# The phase of quantum oscillations beyond the Berry phase

**Problem.** (a) Derive the quantisation rule of a closed cyclotron orbit, including the terms of its phase that are independent of the field. (b) Evaluate these terms for a massive two-dimensional Dirac cone. (c) Relate the phases of two orbits that are paired by time reversal. (d) Derive the oscillating magnetisation of a bulk crystal with such pairs. (e) Evaluate the results for a model Dirac semimetal.

## Premises and conventions

**P1.** The electrons are independent, have charge $-e$ with $e>0$, and are not scattered. The flux density $B>0$ is uniform and points along $z$. We write $l_B^2=\hbar/eB$ and $\eta=l_B^{-2}$. With the vector potential $\mathbf A_{\rm em}$, the kinetic wave vector $\mathbf K=-i\nabla_{\mathbf r}+e\mathbf A_{\rm em}/\hbar$ obeys $[K_x,K_y]=-i\eta$, and $K_z=k_z$ is conserved.

**P2.** The zero-field Hamiltonian is a direct sum of blocks. Each block is a Hermitian matrix $H(\mathbf k)$, polynomial in $\mathbf k$. In the field, $\mathbf k$ is replaced by $\mathbf K$ with symmetric (Weyl) ordering, and a Zeeman matrix $H_Z$ is added. This matrix is proportional to $B$, is independent of $\mathbf k$ and does not couple the blocks.

**P3.** At fixed $k_z$ the orbit is the contour $\varepsilon(k_x,k_y)=E$ of a band with normalised eigenvector $u$, nondegenerate within its block. It is a smooth, closed, convex curve of nonzero curvature, on which $\nabla\varepsilon\neq0$. It encloses an area $A(E,k_z)$ of lower energies, an electron pocket. A hole pocket is an electron pocket of $-H$, and its phases are defined as those of $-H$ with the Zeeman matrix $-H_Z$.

**P4.** We expand in $\eta$ at fixed energy, with $l_B^2A\gg1$. In phases we keep the orders $\eta^{-1}$ and $\eta^0$, and in amplitudes the leading order.

**P5.** The chemical potential $\mu$ is fixed. The thermal energy $k_BT$ and the level spacing are small compared with the energy scale on which the orbit changes. Each harmonic $p$ of the oscillations that is kept satisfies $p\,(k_BT)^2l_B^2|\partial^2A/\partial E^2|\ll1$. The extrema of $A$ as a function of $k_z$ have nonzero second derivative, and neighbouring extrema differ in $l_B^2A$ by much more than 1.

The symbols $\partial_x$, $\partial_y$ and $\nabla$ denote derivatives with respect to $k_x$ and $k_y$.

## (a) The quantisation rule

### Step 1. Motion along the orbit

The equation $\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B$, with $\hbar\mathbf v=\nabla\varepsilon$, defines a time along the orbit:

$$\dot k_x=-\frac{\eta}{\hbar}\,\partial_y\varepsilon,\qquad \dot k_y=\frac{\eta}{\hbar}\,\partial_x\varepsilon. \tag{1}$$

Since $\nabla\varepsilon$ points outward, the motion is counterclockwise. An arc $dk_\parallel$ takes the time $\hbar l_B^2\,dk_\parallel/|\nabla\varepsilon|$. Raising the energy by $dE$ adds to the area a strip of width $dE/|\nabla\varepsilon|$. The period is therefore

$$t_c=\hbar l_B^2\frac{\partial A}{\partial E}=\frac{2\pi}{\omega_c},\qquad \omega_c=\frac{eB}{m_c},\qquad m_c=\frac{\hbar^2}{2\pi}\frac{\partial A}{\partial E}. \tag{2}$$

### Step 2. The Hamiltonian acting on a rapidly varying wave

The commutator in P1 is realised by $K_x=k$ and $K_y=i\eta\,d/dk$, acting on vector functions of $k$. We seek a solution

$$\psi(k)=e^{-iS(k)/\eta}f(k).$$

On the slowly varying factor $f$, the operator $K_y$ acts as $S'+i\eta\,d/dk$, where a prime means $d/dk$. Its powers are

$$\Big(S'+i\eta\frac{d}{dk}\Big)^{r}f=S'^{\,r}f+i\eta\Big[rS'^{\,r-1}f'+\frac{r(r-1)}{2}S'^{\,r-2}S''f\Big]+O(\eta^2).$$

A term $C(k_x)k_y^r$ of $H$ becomes $\tfrac12(CK_y^r+K_y^rC)$, up to order $\eta^2$. The symmetrisation adds $\tfrac12 i\eta\,rS'^{\,r-1}C'f$ to $C$ times the expression above. Summing over all terms gives

$$e^{iS/\eta}H(\mathbf K)\psi=Hf+i\eta\Big(H_yf'+\tfrac12H_y'f\Big)+O(\eta^2). \tag{3}$$

Here $H$ and $H_y=\partial_yH$ are evaluated on the curve $(k,S'(k))$, and the prime on $H_y$ is the total derivative along this curve.

### Step 3. The first two orders

Put $f=a(k)u+\eta f_1$, with a scalar amplitude $a$. At order $\eta^0$ the eigenvalue equation reads $Hu=Eu$. Hence $k_y=S'(k)$ is a branch of the orbit, and $S=\int k_y\,dk_x$.

The Zeeman matrix is of order $\eta$, so the next order is

$$(H-E)f_1+i\Big[H_y(au)'+\tfrac12H_y'\,au\Big]+\frac{H_Z}{\eta}\,au=0.$$

Multiplication by $\langle u|$ removes $f_1$. By the Hellmann–Feynman theorem, $w\equiv\langle u|H_y|u\rangle=\partial_y\varepsilon$. Its derivative along the orbit is

$$w'=\langle u'|H_y|u\rangle+\langle u|H_y|u'\rangle+\langle u|H_y'|u\rangle.$$

The projected equation thus becomes

$$i\Big(wa'+\tfrac12w'a\Big)-a\,\mathrm{Im}\langle u|H_y|u'\rangle+\frac{a}{\eta}\langle u|H_Z|u\rangle=0. \tag{4}$$

### Step 4. Berry connection and orbital moment

Differentiating $\langle u|(H-\varepsilon)=0$ with respect to $k_y$ gives

$$\langle u|H_y=w\langle u|-\langle\partial_yu|(H-\varepsilon).$$

We apply this to $u'=\partial_xu+S''\partial_yu$. The number $\langle\partial_yu|(H-\varepsilon)|\partial_yu\rangle$ is real and drops out of the imaginary part. Define the Berry connection, which is real because $u$ is normalised, and the orbital magnetic moment along $z$:

$$\boldsymbol{\mathcal A}=i\langle u|\nabla u\rangle,\qquad m=\frac{e}{\hbar}\,\mathrm{Im}\langle\partial_xu|(H-\varepsilon)|\partial_yu\rangle. \tag{5}$$

Exchanging $\partial_x$ and $\partial_y$ reverses the sign of this imaginary part, and $\hbar/e=B/\eta$. Therefore

$$\mathrm{Im}\langle u|H_y|u'\rangle=-w\,\boldsymbol{\mathcal A}\cdot\frac{d\mathbf k}{dk}+\frac{mB}{\eta}.$$

Now write $a=|w|^{-1/2}e^{i\chi}$. The first term of (4) becomes $-w\chi'a$, and (4) reduces to

$$\chi'=\boldsymbol{\mathcal A}\cdot\frac{d\mathbf k}{dk}+\frac{-mB+\langle u|H_Z|u\rangle}{\eta w}.$$

By (1), $dk/(\eta w)=-dt/\hbar$, so

$$d\chi=\boldsymbol{\mathcal A}\cdot d\mathbf k-\big(-mB+\langle u|H_Z|u\rangle\big)\frac{dt}{\hbar}. \tag{6}$$

The amplitude thus acquires a geometric phase, together with the dynamical phase of the energy shift $-mB+\langle u|H_Z|u\rangle$.

### Step 5. Turning points

A convex orbit has two points with $w=0$, at the largest and the smallest $k_x$, where $a$ diverges. There $\partial_x\varepsilon\neq0$, so the same construction with $K_y$ diagonal gives a regular solution $e^{iW(q)/\eta}G(q)$, with $q=k_y$ and $dW/dq=k_x$. The two representations are related by

$$\psi(k)\propto\int dq\;e^{i[W(q)-kq]/\eta}\,G(q).$$

The method of stationary phase turns this integral into the branch solutions of Step 4, each multiplied by $\exp[\tfrac{i\pi}{4}\,\mathrm{sgn}(dk_x/dk_y)]$. In counterclockwise motion the slope $dk_x/dk_y$ changes from positive to negative at both turning points. Each contributes $-\pi/2$, and the two together contribute $-\pi$.

### Step 6. Closing the orbit

Choose $u$ single-valued on the orbit. For counterclockwise motion $\oint k_y\,dk_x=-A$, so the factor $e^{-iS/\eta}$ gains the phase $l_B^2A$ in one turn. The solution is single-valued if this phase, the integral of (6) and the turning-point phase $-\pi$ add to $2\pi n$ with integer $n$:

$$\boxed{\,l_B^2A(E,k_z)=2\pi\Big(n+\tfrac12\Big)-\lambda,\qquad \lambda=\phi_B+\phi_R+\phi_Z\,} \tag{7}$$

The Berry phase, the orbital-moment (Roth) phase and the Zeeman phase are

$$\phi_B=\oint\boldsymbol{\mathcal A}\cdot d\mathbf k,\qquad \phi_R=\frac{B}{\hbar}\oint m\,dt,\qquad \phi_Z=-\frac1\hbar\oint\langle u|H_Z|u\rangle\,dt. \tag{8}$$

The last two are time averages over the orbit of energies proportional to $B$, multiplied by $t_c/\hbar\propto1/B$. All three terms are therefore independent of $B$ and enter (7) at the same order.

A change $u\to e^{i\beta(\mathbf k)}u$ leaves $\phi_Z$ unchanged. It leaves $m$ unchanged because $(H-\varepsilon)u=0$. It changes $\phi_B$ by a multiple of $2\pi$, which relabels $n$. The spectrum thus fixes $\lambda$ modulo $2\pi$.

## (b) The massive Dirac cone

### Step 7. Eigenvectors and Berry phase

With Pauli matrices $\sigma_i$, a velocity $v>0$, a mass parameter $\Delta$ and a block label $\tau=\pm1$, take

$$H_\tau=\hbar v(k_x\sigma_x-\tau k_y\sigma_y)+\Delta\sigma_z,\qquad H_Z=\tau E_Z\mathbb 1,\qquad E_Z=\tfrac12g\mu_BB. \tag{9}$$

Here $\mu_B=\tfrac12e\hbar/m_e$, and $m_e$ is the free-electron mass. From now on $k$ and $\alpha$ are polar coordinates in the $(k_x,k_y)$ plane. The upper band is $\varepsilon=\sqrt{\hbar^2v^2k^2+\Delta^2}$, so

$$A=\frac{\pi(E^2-\Delta^2)}{\hbar^2v^2},\qquad m_c=\frac{E}{v^2}. \tag{10}$$

With $\cos\theta=\Delta/\varepsilon$ and $\sin\theta=\hbar vk/\varepsilon$, the eigenvectors for $+\varepsilon$ and $-\varepsilon$ are

$$u=\begin{pmatrix}\cos\frac\theta2\\ e^{-i\tau\alpha}\sin\frac\theta2\end{pmatrix},\qquad u_-=\begin{pmatrix}\sin\frac\theta2\\ -e^{-i\tau\alpha}\cos\frac\theta2\end{pmatrix}.$$

The angle $\theta$ is constant on the orbit, and $i\langle u|\partial_\alpha u\rangle=\tau\sin^2(\theta/2)$. Integration over $\alpha$ gives

$$\phi_B=\tau\pi(1-\cos\theta)=\tau\pi\Big(1-\frac{\Delta}{E}\Big). \tag{11}$$

### Step 8. Orbital-moment phase

For two bands, $H_\tau-\varepsilon=-2\varepsilon\,|u_-\rangle\langle u_-|$. The imaginary part in (5) is antisymmetric in the two derivatives and hence invariant under rotation of the axes. We may therefore use the radial and azimuthal directions, for which

$$\langle u_-|\partial_ku\rangle=-\frac12\frac{d\theta}{dk},\qquad \frac1k\langle u_-|\partial_\alpha u\rangle=\frac{i\tau\sin\theta}{2k}.$$

Inserting these in (5) gives

$$m=-\tau\frac{e}{\hbar}\frac{\varepsilon}{2k}\frac{d\cos\theta}{dk}=\tau\frac{e\hbar v^2\Delta}{2\varepsilon^2}. \tag{12}$$

The moment is constant on the orbit. By (2) and (8), $\phi_R=(\hbar m/e)\,\partial A/\partial E$, where $\partial A/\partial E=2\pi k\,dk/d\varepsilon$. Hence

$$\phi_R=-\tau\pi\,\varepsilon\,\frac{d\cos\theta}{d\varepsilon}=\tau\pi\frac{\Delta}{E}. \tag{13}$$

### Step 9. The sum

For $\mu>|\Delta|$ we set $E=\mu$ in (11) and (13). For $\mu<-|\Delta|$ we use P3 and the identity $-H_\tau(\Delta)=\sigma_zH_\tau(-\Delta)\sigma_z$. It gives $\phi_B=\tau\pi(1+\Delta/|\mu|)$, which equals $-\tau\pi(1-\Delta/|\mu|)$ modulo $2\pi$, and $\phi_R=-\tau\pi\Delta/|\mu|$. In both cases, modulo $2\pi$,

$$\boxed{\,\phi_B+\phi_R=\tau\,\mathrm{sgn}(\mu)\Big[\pi\Big(1-\frac{\Delta}{|\mu|}\Big)+\pi\frac{\Delta}{|\mu|}\Big]=\tau\,\mathrm{sgn}(\mu)\,\pi\,} \tag{14}$$

The sum is independent of the gap. A value $\pi$ of this sum therefore does not imply a Berry phase of $\pi$ or a gapless cone.

The cancellation rests on the constancy of $\Delta$. If $\Delta$ depends on $k^2$, equation (11) and the first equalities in (12) and (13) still hold. For the upper band they give $\phi_B+\phi_R=\tau\pi(1-d\Delta/d\varepsilon)$.

For constant $\Delta$ and $E>|\Delta|$, equations (2) and (8) give the Zeeman phase and the total:

$$\phi_Z=-\tau\frac{2\pi E_Z}{\hbar\omega_c}=-\tau\pi\frac{g}{2}\frac{m_c}{m_e},\qquad \lambda_\tau=\tau\pi\Big(1-\frac{g}{2}\frac{m_c}{m_e}\Big). \tag{15}$$

### Step 10. Check against the Landau levels

The operator $b=l_B(K_x-iK_y)/\sqrt2$ obeys $[b,b^\dagger]=1$. For $\tau=+1$ the upper right element of (9) becomes $\sqrt2\,\hbar v\,b^\dagger/l_B$, and the lower left element is its adjoint. For $\tau=-1$ the two are exchanged. Each block therefore couples the oscillator state $|N\rangle$ in one component to $|N-1\rangle$ in the other. For $N\ge1$ the resulting two-level problem gives

$$(E-\tau E_Z)^2=\Delta^2+\frac{2N\hbar^2v^2}{l_B^2}.$$

Expand the square, multiply by $\pi l_B^2/\hbar^2v^2$ and use (10). The term linear in $E_Z$ is $\phi_Z$, so

$$l_B^2A+\phi_Z=2\pi N-\delta,\qquad \delta=\frac{\pi l_B^2E_Z^2}{\hbar^2v^2}. \tag{16}$$

Adding $\tau\pi$ to both sides reproduces (7) with (15), where $n=N$ for $\tau=+1$ and $n=N-1$ for $\tau=-1$. The remainder $\delta$ is proportional to $B$, which is the first order dropped in P4.

## (c) Orbits paired by time reversal

### Step 11. Opposite phases

Let time reversal relate orbit 1 at $k_z$ to orbit 2 at $-k_z$. This means that, with a constant unitary matrix $U$ and at the same field,

$$H_2(\mathbf k)=UH_1(-\mathbf k)^*U^\dagger,\qquad H_{Z,2}=-UH_{Z,1}^*U^\dagger.$$

The minus sign states that the magnetic moment is odd under time reversal. It follows that $\varepsilon_2(\mathbf k)=\varepsilon_1(-\mathbf k)$, so the orbits have equal areas and periods, and we may choose $u_2(\mathbf k)=Uu_1(-\mathbf k)^*$.

In the connection (5), the complex conjugation and the reversal of $\mathbf k$ each give a minus sign, so $\boldsymbol{\mathcal A}_2(\mathbf k)=\boldsymbol{\mathcal A}_1(-\mathbf k)$. In the plane, the map $\mathbf k\to-\mathbf k$ is a rotation by $\pi$. It preserves the sense of circulation and reverses $d\mathbf k$, so $\phi_B$ changes sign.

In the moment (5), the signs from the two derivatives cancel and the conjugation reverses the imaginary part. Thus $m_2(\mathbf k)=-m_1(-\mathbf k)$, and $\phi_R$ changes sign. The phase $\phi_Z$ changes sign with the Zeeman matrix. Altogether,

$$\lambda_2=-\lambda_1\pmod{2\pi}. \tag{17}$$

The two blocks of (9) form such a pair, with $U=\sigma_z$.

## (d) Oscillations in a bulk crystal

### Step 12. Poisson summation

Define $\Phi(E,k_z)=l_B^2A+\lambda-\pi$, so that the levels (7) lie at $\Phi=2\pi n$. By (2), $\partial\Phi/\partial E=2\pi/\hbar\omega_c$ at leading order. The Poisson summation formula gives

$$\sum_n\delta(E-E_n)=\frac{1}{\hbar\omega_c}\Big[1+2\sum_{p=1}^\infty\cos p\Phi\Big].$$

Each level holds $1/2\pi l_B^2$ states per unit area, and $k_z$ is integrated with the measure $dk_z/2\pi$. The oscillating density of states per volume, for one sheet of orbits, is

$$\rho_{\rm osc}(E)=\frac{1}{2\pi^2l_B^2}\sum_{p=1}^\infty\int\frac{dk_z}{\hbar\omega_c}\cos p\Phi. \tag{18}$$

### Step 13. The curvature phase

For large $l_B^2A$, the oscillating part of the integral comes from the extrema of $A(k_z)$, by the method of stationary phase. At a distance $\kappa$ from an extremum, $A=A_0+\tfrac12A''\kappa^2$. Let $s=\mathrm{sgn}\,A''$, so that $s=-1$ at a maximum and $s=+1$ at a minimum. The Fresnel integral is

$$\int_{-\infty}^{\infty}d\kappa\;e^{ipl_B^2A''\kappa^2/2}=\sqrt{\frac{2\pi}{p\,l_B^2|A''|}}\;e^{is\pi/4}.$$

A slope $d\lambda/dk_z$ changes $\Phi$ at the stationary point by $-(d\lambda/dk_z)^2/(2l_B^2A'')$, as completing the square shows. This is of order $\eta$, so by P4 we take $\lambda$ on the extremal orbit. With $\Phi_0=l_B^2A_0+\lambda-\pi$,

$$\rho_{\rm osc}=D_0\sum_{p=1}^\infty\frac{\cos(p\Phi_0+s\pi/4)}{p^{1/2}},\qquad D_0=\frac{1}{2\pi^2l_B^3\hbar\omega_c}\sqrt{\frac{2\pi}{|A''|}}. \tag{19}$$

### Step 14. Temperature

Let $\Omega$ be the grand potential per volume. The thermodynamic density of states $D=-\partial^2\Omega/\partial\mu^2$ is the average of $\rho(E)$ with the negative derivative of the Fermi function. By P5 the term of $p\Phi_0$ quadratic in $E-\mu$ is small for $|E-\mu|\sim k_BT$, so we may write $\Phi_0(E)=\Phi_0(\mu)+2\pi(E-\mu)/\hbar\omega_c$. With $x=(E-\mu)/k_BT$, harmonic $p$ is then multiplied by

$$R_p=\int_{-\infty}^\infty\frac{e^{iX_px/\pi}\,dx}{4\cosh^2(x/2)}=\frac{X_p}{\sinh X_p},\qquad X_p=\frac{2\pi^2p\,k_BT}{\hbar\omega_c}. \tag{20}$$

### Step 15. Sum over a pair

Introduce the frequency $F$ and the phase $\Psi_p$:

$$F=\frac{\hbar A_0(\mu)}{2\pi e},\qquad \Psi_p=2\pi p\Big(\frac FB-\frac12\Big)+\frac{s\pi}{4}.$$

One orbit contributes $\cos(\Psi_p+p\lambda)$ to harmonic $p$. Its partner has the same $F$, $m_c$ and $A''$, and by (17) it contributes $\cos(\Psi_p-p\lambda)$. The sum is $2\cos(p\lambda)\cos\Psi_p$, so

$$D_{\rm osc}=2D_0\sum_{p=1}^\infty\frac{R_p}{p^{1/2}}\cos(p\lambda)\cos\Psi_p. \tag{21}$$

At leading order, derivatives and integrals act on the rapidly varying phase. Two integrations over $\mu$ multiply harmonic $p$ by $-(\hbar\omega_c/2\pi p)^2$, which gives

$$\Omega_{\rm osc}=2D_0\Big(\frac{\hbar\omega_c}{2\pi}\Big)^2\sum_{p=1}^\infty\frac{R_p}{p^{5/2}}\cos(p\lambda)\cos\Psi_p.$$

The magnetisation is $M=-\partial\Omega/\partial B$ at fixed $\mu$, and $\partial\Psi_p/\partial B=-2\pi pF/B^2$. One pair therefore contributes

$$\boxed{\,M_{\rm osc}=-\sum_{p=1}^\infty M_p\sin\Big[2\pi p\Big(\frac FB-\frac12\Big)+\frac{s\pi}{4}\Big],\qquad M_p=M_0\frac{R_p}{p^{3/2}}\cos(p\lambda)\,} \tag{22}$$

with

$$M_0=\frac{F\,\hbar\omega_c}{2\pi^3l_B^3B^2}\sqrt{\frac{2\pi}{|A''|}}. \tag{23}$$

### Step 16. What the oscillations determine

For a pair, $\lambda$ enters through the signed amplitudes $M_p$. Label the maxima of the first harmonic of (21) by consecutive integers $j$. They lie at $\Psi_1=2\pi j$ if $\cos\lambda>0$, and at $\Psi_1=2\pi j-\pi$ if $\cos\lambda<0$. Thus $j=F/B+\gamma$, where modulo 1

$$\gamma=\begin{cases}\frac s8-\frac12, & \cos\lambda>0,\\ \frac s8, & \cos\lambda<0.\end{cases} \tag{24}$$

The term $s/8$ is the curvature shift. For given $s$, the intercept $\gamma$ gives the sign of $\cos\lambda$ and is independent of its magnitude. At $\cos\lambda=0$ the first harmonic vanishes.

The magnitude follows from the second harmonic. By (22),

$$Q\equiv2^{3/2}\frac{R_1M_2}{R_2M_1}=\frac{\cos2\lambda}{\cos\lambda},\qquad\text{so}\qquad\cos\lambda=\frac{Q\pm\sqrt{Q^2+8}}{4}. \tag{25}$$

The two roots have the product $-\tfrac12$ and hence opposite signs, so the intercept selects one of them. Together, $\gamma$ and $Q$ determine $\lambda$ up to its sign and modulo $2\pi$.

## (e) Numerical illustration: a model bulk Dirac semimetal

Take both blocks of (9), with a mass parameter that depends on $k_z$:

$$\Delta(k_z)=\Delta_0\Big(1-\frac{k_z^2}{k_0^2}\Big).$$

The bands touch at two Dirac nodes, at $k=0$ and $k_z=\pm k_0$. Each slice of fixed $k_z$ is a two-dimensional cone with constant $\Delta$, so part (b) applies to it.

The assumed parameters are $v$ = 10⁶ m/s, $\Delta_0$ = 160 meV, $k_0$ = 0.5 nm⁻¹, $g$ = 10 and $\mu$ = 200 meV. All results below belong to this model. The field is $B$ = 1 T and the temperature is $T$ = 2 K.

**Extremal orbits.** By (10), $dA/dk_z$ is proportional to $\Delta\,d\Delta/dk_z$. Since $\mu>\Delta_0$, each block has two maxima of the area ("bellies") at $k_z=\pm k_0$ and one minimum ("neck") at $k_z=0$. The two blocks together give two belly pairs and one neck pair. A second differentiation gives

$$A''_{\rm belly}=-\frac{8\pi\Delta_0^2}{(\hbar vk_0)^2},\qquad A''_{\rm neck}=\frac{4\pi\Delta_0^2}{(\hbar vk_0)^2}.$$

**Common quantities.** The magnetic length is 25.7 nm. All orbits have $m_c=\mu/v^2$ = 0.0352 $m_e$ and $\hbar\omega_c$ = 3.29 meV. Equation (20) gives $R_1$ = 0.842 and $R_2$ = 0.532.

**Premises.** On the neck $l_B^2A$ = 68.7, and belly and neck differ in $l_B^2A$ by 122. Both numbers are large compared with 1. The ratio $\hbar\omega_c/\mu$ is 0.0165, and $k_BT$ is smaller than $\hbar\omega_c$. By (10), $(k_BT)^2l_B^2|\partial^2A/\partial E^2|$ = 2.8 × 10⁻⁴, so the first two harmonics meet the condition on $p$ in P5. The remainder in (16) is $\delta$ = 4.0 × 10⁻⁴ rad.

**Results.** The phases below are those of $\tau=+1$, from (11), (13) and (15). The amplitudes are those of one pair, from (22) and (23).

| Quantity | Belly | Neck |
|---|---|---|
| $\Delta/\mu$ | 0 | 0.800 |
| $F$ (T) | 30.4 | 10.9 |
| $A''$ | −5.94 | 2.97 |
| $\phi_B/\pi$ | 1 | 0.200 |
| $\phi_R/\pi$ | 0 | 0.800 |
| $\phi_Z/\pi$ | -0.176 | -0.176 |
| $\lambda/\pi$ | 0.824 | 0.824 |
| $M_0$ (A/m) | 15.7 | 8.01 |
| $M_1$ (A/m) | −11.3 | −5.74 |
| $M_2$ (A/m) | 1.33 | 0.676 |
| $\gamma$ | $-1/8$ | $+1/8$ |

Belly and neck have different Berry phases and the same $\lambda$, with $\cos\lambda$ = −0.851 and $\cos2\lambda$ = 0.449. Since $\cos\lambda$ is negative, their intercepts reduce to the curvature shifts $-1/8$ and $+1/8$. The harmonic ratio is $Q$ = −0.528, and the negative root in (25) returns $\cos\lambda$ = −0.851.

Both terms beyond the Berry phase affect the intercept. Without $\phi_R$, the neck would have $\cos(\phi_B+\phi_Z)$ = 0.997, which is positive: its first harmonic would be inverted, and its intercept would be $-3/8$ instead of $+1/8$. By (15), raising $g$ through $m_e/m_c$ = 28.4 reverses the sign of $\cos\lambda$ and moves both intercepts by $1/2$, while the Berry phases stay the same.

How large must the gap on an orbit be before the omission of $\phi_R$ inverts the first harmonic? The plot shows its factor $\cos\lambda$ as $\Delta/\mu$ runs from 0, the belly value, to 0.800, the neck value, at fixed $g$ = 10 and $m_c$ = 0.0352 $m_e$. With all three phases the factor stays at −0.851, whereas without $\phi_R$ it changes sign at $\Delta/\mu$ = 0.324, and with the Berry phase alone at $\Delta/\mu=1/2$.

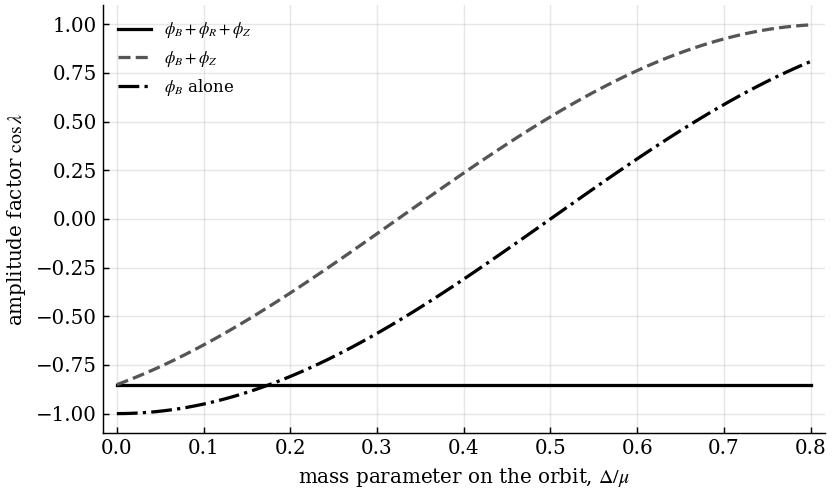

